## How does the pressure on a copper via scale when copper and silicon differ in stiffness?

**Question.** A long copper via fills a round hole in a silicon substrate, and the temperature then changes. The two solids differ in thermal expansion, Young's modulus and Poisson ratio. What is the radial pressure at the interface, what are its limits when each parameter is small or large, and where does one regime give way to the next?

**Answer.** With $f$ for the fill and $m$ for the substrate,

$$p=\frac{(1+\nu_f)\,e}{\dfrac{(1+\nu_f)(1-2\nu_f)}{E_f}+\dfrac{1+\nu_m}{E_m}},\qquad e=(\alpha_f-\alpha_m)\,\Delta T .$$

The two terms in the denominator are the compliances of fill and substrate. The larger one sets the regime, and the crossover lies where they are equal.

### Premises and signs

- Both solids are isotropic and linearly elastic, with small strains and constant coefficients.
- The via has radius $a$, is infinitely long, and is perfectly bonded to an infinite substrate.
- $\Delta T$ is uniform and counted from the stress-free temperature.
- The total axial strain is $\alpha_m\Delta T$ everywhere, the free expansion of the substrate.
- Tensile stress is positive, and $p=-\sigma_r(a)$ is positive in compression. For $\alpha_f>\alpha_m$, heating gives $p>0$ and cooling gives $p<0$, a pull on the bond.

### Derivation

Measure strains from the freely expanded substrate. The fill has uniform stresses $\sigma_r=\sigma_\theta=-p$ and $\sigma_z$. Its axial elastic strain is $-e$, so Hooke's law gives

$$\sigma_z=-E_f e-2\nu_f p .$$

Putting this into the hoop strain of the fill, with its free mismatch $e$ added, gives

$$\varepsilon_\theta=e+\frac{-(1-\nu_f)p-\nu_f\sigma_z}{E_f}=(1+\nu_f)e-\frac{(1+\nu_f)(1-2\nu_f)}{E_f}\,p .$$

In the substrate, radial equilibrium, Hooke's law with compatible strains, and decay at infinity give $\sigma_r=-pa^2/r^2$ and $\sigma_\theta=+pa^2/r^2$. Their sum vanishes, so zero axial elastic strain also means zero axial stress. The hoop strain at the wall is $(1+\nu_m)p/E_m$. Equating the two hoop strains gives the stated result.

Three moduli shorten it:

$$G_m=\frac{E_m}{2(1+\nu_m)},\qquad k_f=\frac{E_f}{2(1+\nu_f)(1-2\nu_f)},\qquad K_f=\frac{E_f}{3(1-2\nu_f)} .$$

Here $G_m$ is the substrate's shear modulus, $K_f$ the fill's bulk modulus, and $k_f$ the fill's in-plane bulk modulus at fixed axial strain. Then

$$p=\frac{2(1+\nu_f)G_m e}{1+s},\qquad s=\frac{G_m}{k_f}.$$

### What dimensional analysis fixes

The inputs are $e$, $E_f$, $E_m$, $\nu_f$, $\nu_m$ and $a$. The radius is the only length, so it cannot enter a relation for $p$. Linearity makes $p$ proportional to $e$. Hence

$$p=E_m\,e\;\Phi\!\left(\frac{E_f}{E_m},\nu_f,\nu_m\right).$$

The solution shows more: at fixed $G_m$, the substrate's Poisson ratio drops out. Scaling both Young's moduli by one factor scales $p$ by that factor. Scaling the via radius leaves $p$ unchanged and stretches the stress field in proportion.

### Stiffness: two limits and one crossover

**Stiff fill or soft substrate, $s\ll1$.** Expanding $1/(1+s)$,

$$p\simeq 2(1+\nu_f)G_m e\,(1-s).$$

The leading pressure is set by the substrate's shear modulus. The factor $1+\nu_f$ remains because axial confinement of the fill pushes it outwards.

**Soft fill or stiff substrate, $s\gg1$.** Since $2(1+\nu_f)k_f=E_f/(1-2\nu_f)$,

$$p\simeq \frac{E_f e}{1-2\nu_f}\left(1-\frac1s\right).$$

The leading term is the pressure of a fill clamped in all three directions.

The full result joins the limits as a sum of reciprocals:

$$\frac1p=\frac1{2(1+\nu_f)G_m e}+\frac{1-2\nu_f}{E_f e}.$$

At $s=1$ both asymptotes are equal and $p$ is half of either. In terms of Young's moduli, this crossover is

$$\frac{E_m}{E_f}=\frac{1+\nu_m}{(1+\nu_f)(1-2\nu_f)} .$$

The local scaling exponents show the same handover:

$$\frac{\partial\ln p}{\partial\ln E_m}=\frac1{1+s},\qquad \frac{\partial\ln p}{\partial\ln E_f}=\frac{s}{1+s}.$$

They sum to 1, as dimensional analysis demands, and each is 1/2 at the crossover. For identical elastic constants, $s=1-2\nu$ and $p=Ee/[2(1-\nu)]$.

### Poisson ratios

**Fill, at fixed $E_f$ and $G_m$.** For small $\nu_f$,

$$p\simeq\frac{e}{1/E_f+1/(2G_m)}\left[1+\nu_f\left(1+\frac{2G_m}{2G_m+E_f}\right)\right].$$

Near incompressibility, put $\nu_f=\tfrac12-\delta$. Then

$$p\simeq 3G_m e\left[1-\delta\left(\frac23+\frac{6G_m}{E_f}\right)\right].$$

The pressure stays finite as $\delta\to0$, because the substrate wall still yields elastically. The two compliances are equal when $1-\nu_f-2\nu_f^2=E_f/(2G_m)$. For $E_f\le 2G_m$ this has the non-negative root

$$\nu_c=\frac{-1+\sqrt{9-4E_f/G_m}}{4}.$$

Above $\nu_c$, the substrate's compliance is the larger.

**Substrate, at fixed $E_m$.** Here

$$p(\nu_m)=\frac{p(0)}{1+w\nu_m},\qquad w=\frac{2k_f}{2k_f+E_m}<1,$$

so the leading correction at small $\nu_m$ is $-w\nu_m$. Between $\nu_m=0$ and the upper limit $\nu_m=1/2$, the pressure falls by less than one third. This parameter produces no change of regime by itself when $s$ is far from 1.

### Expansion and temperature

For $\alpha_m\ll\alpha_f$, $p$ is proportional to $\alpha_f\Delta T(1-\alpha_m/\alpha_f)$. For $\alpha_m\gg\alpha_f$, it is proportional to $-\alpha_m\Delta T(1-\alpha_f/\alpha_m)$. The sign changes at $\alpha_f=\alpha_m$.

In $\Delta T$ the law is linear until a solid yields. The two transverse stresses in the fill are equal, so its von Mises stress is

$$q=|\sigma_z-\sigma_r|=\frac{E_f|e|}{1+s}.$$

If the substrate stays elastic, a fill of yield stress $\sigma_Y$ reaches yield at

$$|\Delta T|_Y=\frac{\sigma_Y(1+s)}{E_f|\alpha_f-\alpha_m|}.$$

Dividing $p$ by $q$ gives $|p|=qG_m/G_f$, with $G_f=E_f/[2(1+\nu_f)]$. The pressure at the onset of yield is therefore $\sigma_YG_m/G_f$, whatever the expansion coefficients. A stiffer substrate delays yield because it makes the stress in the fill more nearly hydrostatic.

### How isolated is isolated?

Give the substrate a traction-free outer radius $b$, still with the axial strain held at $\alpha_m\Delta T$. Let $\phi=a^2/b^2$. The displacement $u=Ar+B/r$ and the condition $\sigma_r(b)=0$ give

$$p_b=\frac{2(1+\nu_f)G_m e}{s+h},\qquad h=\frac{1+(1-2\nu_m)\phi}{1-\phi}.$$

For a wide substrate,

$$\frac{p_b}{p}\simeq1-\frac{2(1-\nu_m)}{1+s}\,\frac{a^2}{b^2}.$$

For a thin sleeve, put $\psi=1-\phi\ll1$:

$$p_b\simeq\frac{(1+\nu_f)G_m e\,\psi}{1-\nu_m}\left[1-\frac{(s-1+2\nu_m)\psi}{2(1-\nu_m)}\right].$$

Taking $p_b=p/2$ as the crossover gives

$$\phi_{1/2}=\frac{1+s}{3-2\nu_m+s}.$$

### Numbers for copper in silicon

The compiled elastic constants are those listed by D. N. Blaschke for copper and by Oses 2018 for silicon. The expansion coefficients, 16.5 ppm/K for copper and 2.6 ppm/K for silicon at 293 K, are from Kaye and Laby Online (NPL).

The formula needs isotropic solids, so I replace each cubic crystal by its Hill average:

$$K=\frac{C_{11}+2C_{12}}3,\quad G_V=\frac{C_{11}-C_{12}+3C_{44}}5,\quad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},$$

with $G=(G_V+G_R)/2$, $E=9G/(3+G/K)$ and $\nu=E/(2G)-1$. The numbers below belong to this isotropic model.

| Quantity | Copper | Silicon |
|---|---:|---:|
| $E$ (GPa) | 128 | 163 |
| $G$ (GPa) | 47.5 | 66.5 |
| $\nu$ | 0.345 | 0.223 |

Heat the via by 100 K from its stress-free state. The mismatch strain is 0.139 %, and:

| Result | Value |
|---|---:|
| Stiffness parameter $s$ | 0.435 |
| Interface pressure $p$ | 173 MPa |
| Stiff-fill asymptote $2(1+\nu_f)G_me$ | 248 MPa |
| The same with its factor $1-s$ | 140 MPa |
| Stiff-substrate asymptote $E_fe/(1-2\nu_f)$ | 571 MPa |
| Axial stress in the fill | −297 MPa |

The pair lies on the stiff-fill side of the crossover. With the other constants held, the crossover would need a substrate modulus $E_m$ of 374 GPa or a fill modulus $E_f$ of 55.6 GPa. The exponents of $p$ are 0.697 in $E_m$ and 0.303 in $E_f$. The leading stiff-fill law is too high by the fraction $s$, and the corrected law is too low by the fraction $s^2$, here 0.189.

The full pressure lies below both asymptotes at every substrate modulus $E_m$ and is half of either where they cross. The curves are for a copper fill heated by 100 K, with $\nu_m$ and the mismatch strain held at their values for silicon. Silicon lies to the left of the crossover, where the full curve is already bending away from the stiff-fill line.

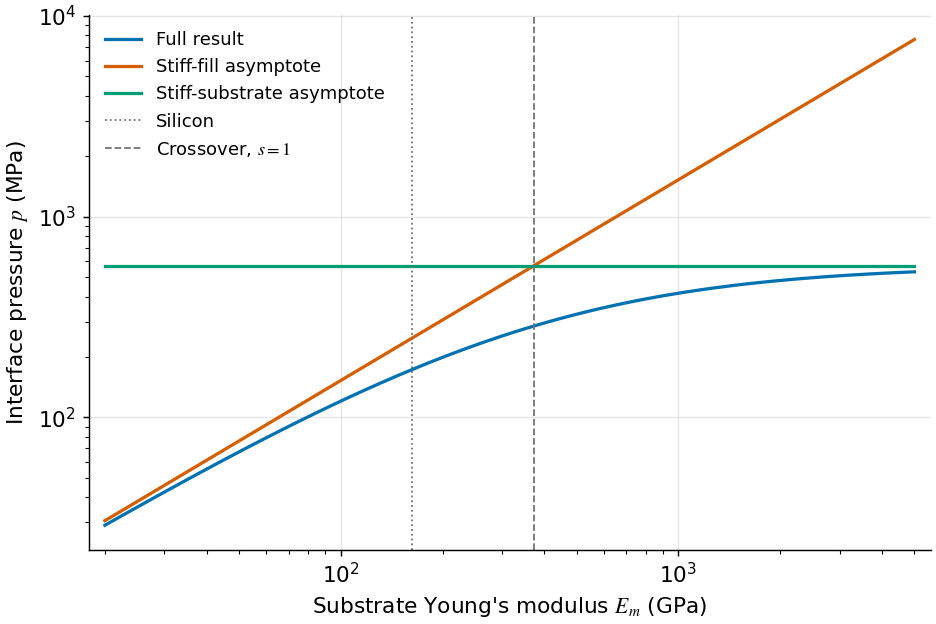

The choice of average can be tested with the equivalent form

$$p=\frac{K_fG_me}{(K_f+G_m)/3+G_f/9},$$

which falls with $G_f$ and rises with $G_m$. Pairing $G_V$ for copper with $G_R$ for silicon gives 168 MPa; the opposite pairing gives 178 MPa.

The other crossovers are:

- **Fill Poisson ratio:** $\nu_c$ is 0.0366, below the copper value, so the substrate's compliance is the larger.
- **Expansion:** $\alpha_m/\alpha_f$ is 0.158. Dropping $\alpha_m$ would multiply the pressure by 1.19.
- **Yield:** with an assumed yield stress of 200 MPa for the fill, yield begins at a temperature change of 162 K and a pressure of 280 MPa. The 100 K case stays below this onset.
- **Outer radius:** the pressure is halved at $b/a$ equal to 1.44. For a via radius of 2500 nm and an outer radius of 10000 nm, $p_b/p$ is 0.9327; the leading correction gives 0.9323.
- **Distance:** for the isolated via of that radius, the radial stress falls to one tenth of its wall value at $r/a$ equal to 3.16, which is 7910 nm from the axis.

For this pair, then, the pressure follows the substrate's stiffness more strongly than the fill's, but $s$ is too large for the leading stiff-fill law to replace the full formula.